Dear colleague,

You have a small-area GaN diode of 2 pF and want to know the lowest trap density its capacitance transient can reveal when the baseline is unknown. My question to you is one of response: if one condition changes and the other inputs stay put, which way does that limit move, and how far? The changes are

(a) half the diode area,
(b) four times the doping,
(c) twice the record length,
(d) half the emission rate, or ten times the emission rate,
(e) a baseline known beforehand.

Try each by reasoning before you read the number.

THE RESULT WE NEED

During 0 < t < T the record is

C(t) = B − A exp(−et) + n(t).

B is the unknown baseline, A > 0 the amplitude and e the emission rate, taken as known. The noise n is white with one-sided density N₀, so ⟨n(t)n(t′)⟩ = (N₀/2) δ(t − t′). We multiply the record by a weight w(t) and integrate. The output is independent of B if ∫w dt = 0. Its noise variance is (N₀/2) ∫w² dt.

Write g = exp(−et), with mean m = [1 − exp(−eT)]/(eT) over the record. Since ∫w dt = 0, we have ∫wg dt = ∫w(g − m) dt. The Cauchy–Schwarz inequality then gives the largest signal-to-noise ratio for w proportional to g − m. With SNR defined as the magnitude of the mean output, after the B term has vanished, over its standard deviation,

SNR² = (2A²/N₀) ∫(g − m)² dt
 = (2A²/N₀) { [1 − exp(−2eT)]/(2e) − [1 − exp(−eT)]²/(e²T) }.

With x = eT this is SNR² = (2A²T/N₀) G(x), where

G(x) = [1 − exp(−2x)]/(2x) − [1 − exp(−x)]²/x².

G is the variance of the exponential over the record: what remains of the signal once its constant part has been given up to the baseline.

Next, the amplitude. Take a one-sided abrupt n-type junction in the depletion approximation, at constant band bending V. Let N_d be the net positive space-charge density after emission. Electron traps of uniform density N_t, all filled at t = 0 and emitting throughout the depletion width, reduce that density by N_t exp(−et). Capacitance varies as the square root of space-charge density, so for N_t ≪ N_d

A = C N_t/(2N_d),

where C is the capacitance after emission. Requiring SNR = ρ gives

N_min = (2N_d/C) A_min, A_min = ρ √{N₀/[2T G(eT)]}.

THE STARTING POINT

We demand ρ = 3. The model parameters are assumed: N_d = 10¹⁶ cm⁻³, V = 6 V, N₀ = 10⁻¹⁰ pF² s, e = 50 s⁻¹ and T = 40 ms. Thus x = 2 and G = 0.0585. The smallest amplitude is A_min = 4.38 × 10⁻⁴ pF, and the limit is

N_min = 4.38 × 10¹² cm⁻³.

It helps to know how many traps this means. Let the depletion field lie along the c axis, and take the static dielectric constant along c at 300 K, ε_r = 10.4 (Ioffe Institute, compiled value). With ε = ε_r ε₀ and elementary charge q, the depletion width is W = √[2εV/(qN_d)] = 0.830 µm. The area is S = CW/ε = 0.0180 mm². The depleted volume is SW = 2CV/(qN_d), so the smallest detectable number of traps is

N_min SW = 4A_min V/q = 6.57 × 10⁴.

Capacitance and doping have cancelled. Keep that in mind for the first two changes.

(a) HALF THE AREA

Reasoning: the depletion width is unchanged, so C halves. A given trap density produces the same fractional transient but half the amplitude, while the noise, by premise, stays the same. The density limit must rise.

Calculation: N_min varies as 1/C, so it is multiplied by 2, to 8.77 × 10¹² cm⁻³. The smallest detectable number of traps does not change: twice the density sits in half the volume.

(b) FOUR TIMES THE DOPING

Reasoning: two effects compete. Each trap is now compared with four times as many donors, which weakens the fractional transient. But the depletion width shrinks at the same area and band bending, and C grows. The first effect goes as N_d, the second as √N_d, so the first wins and the limit rises.

Calculation: N_min varies as N_d/C, hence as √N_d. The factor is 2, not four, and the limit becomes 8.77 × 10¹² cm⁻³. Again the number of traps at the limit is unchanged.

(c) TWICE THE RECORD LENGTH

Reasoning: the old weight, continued by zero over the added time, still has zero integral. It is therefore allowed in the longer record and gives the old SNR. The best weight can do no worse, so the limit cannot rise. If G stayed fixed, the factor T in SNR² would lower the limit by √2. But G changes too, because the longer record shows more of the decay against the baseline.

Calculation: G goes from 0.0585 to 0.0647. The limit is multiplied by √[G(x)/(2G(2x))] = 0.672, a larger gain than √2 alone provides. Further lengthening has a floor: as T → ∞, T G(eT) → 1/(2e), and the limit tends to 0.484 times its starting value.

(d) HALF OR TEN TIMES THE EMISSION RATE

Reasoning: suppose another trap has half the rate, with the same record. Its exponential falls to exp(−1) by the end instead of exp(−2). It looks more like a constant, and rejecting the baseline costs more of it. The limit should rise.

Now suppose the rate is ten times the original. The decay fills a small part of the record. From the formula, G(x) < 1/(2x), which is 0.0250 here and already below the starting G. The limit must rise again.

Calculation: N_min varies as 1/√G at fixed T. Half the rate multiplies it by 1.34; ten times the rate multiplies it by 1.61. Since both changes lose, a best rate lies between them. Numerical maximisation of G puts it at eT = 3.25, or e = 81.1 s⁻¹ for this record. There the limit is 0.941 times its starting value.

(e) A KNOWN BASELINE

Reasoning: subtract the known B from the record, and the condition ∫w dt = 0 can be dropped. Every old weight remains allowed and new ones are added, so the limit cannot rise.

Calculation: Cauchy–Schwarz now selects w proportional to g itself. In SNR², G is replaced by the mean square of the exponential, [1 − exp(−2x)]/(2x) = 0.245. The limit is multiplied by √(G/0.245) = 0.488, to 2.14 × 10¹² cm⁻³. Read backwards, not knowing the baseline raises the detectable density by a factor of 2.05 for this record and this rate.

The emission rate e is varied in the plot, which shows N_min with the baseline unknown and known, for C = 2 pF, N_d = 10¹⁶ cm⁻³, N₀ = 10⁻¹⁰ pF² s, T = 40 ms and ρ = 3. With the baseline unknown, the limit is lowest at e = 81.1 s⁻¹ and rises on both sides; with it known, the limit keeps falling as the emission slows. The two curves draw together at fast rates, where not knowing the baseline costs little.

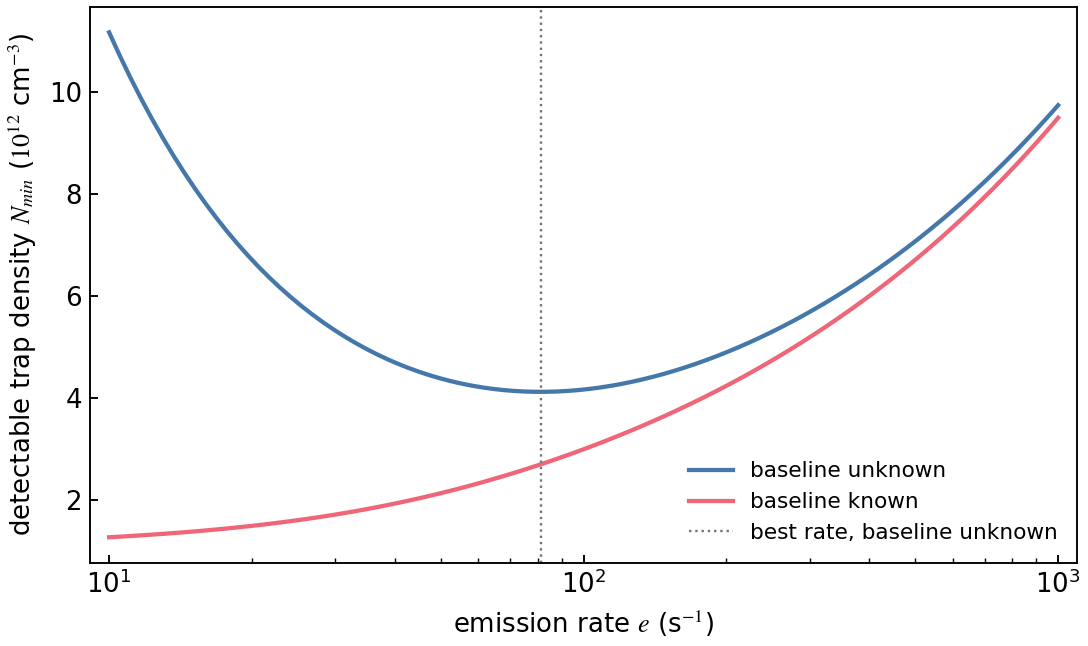

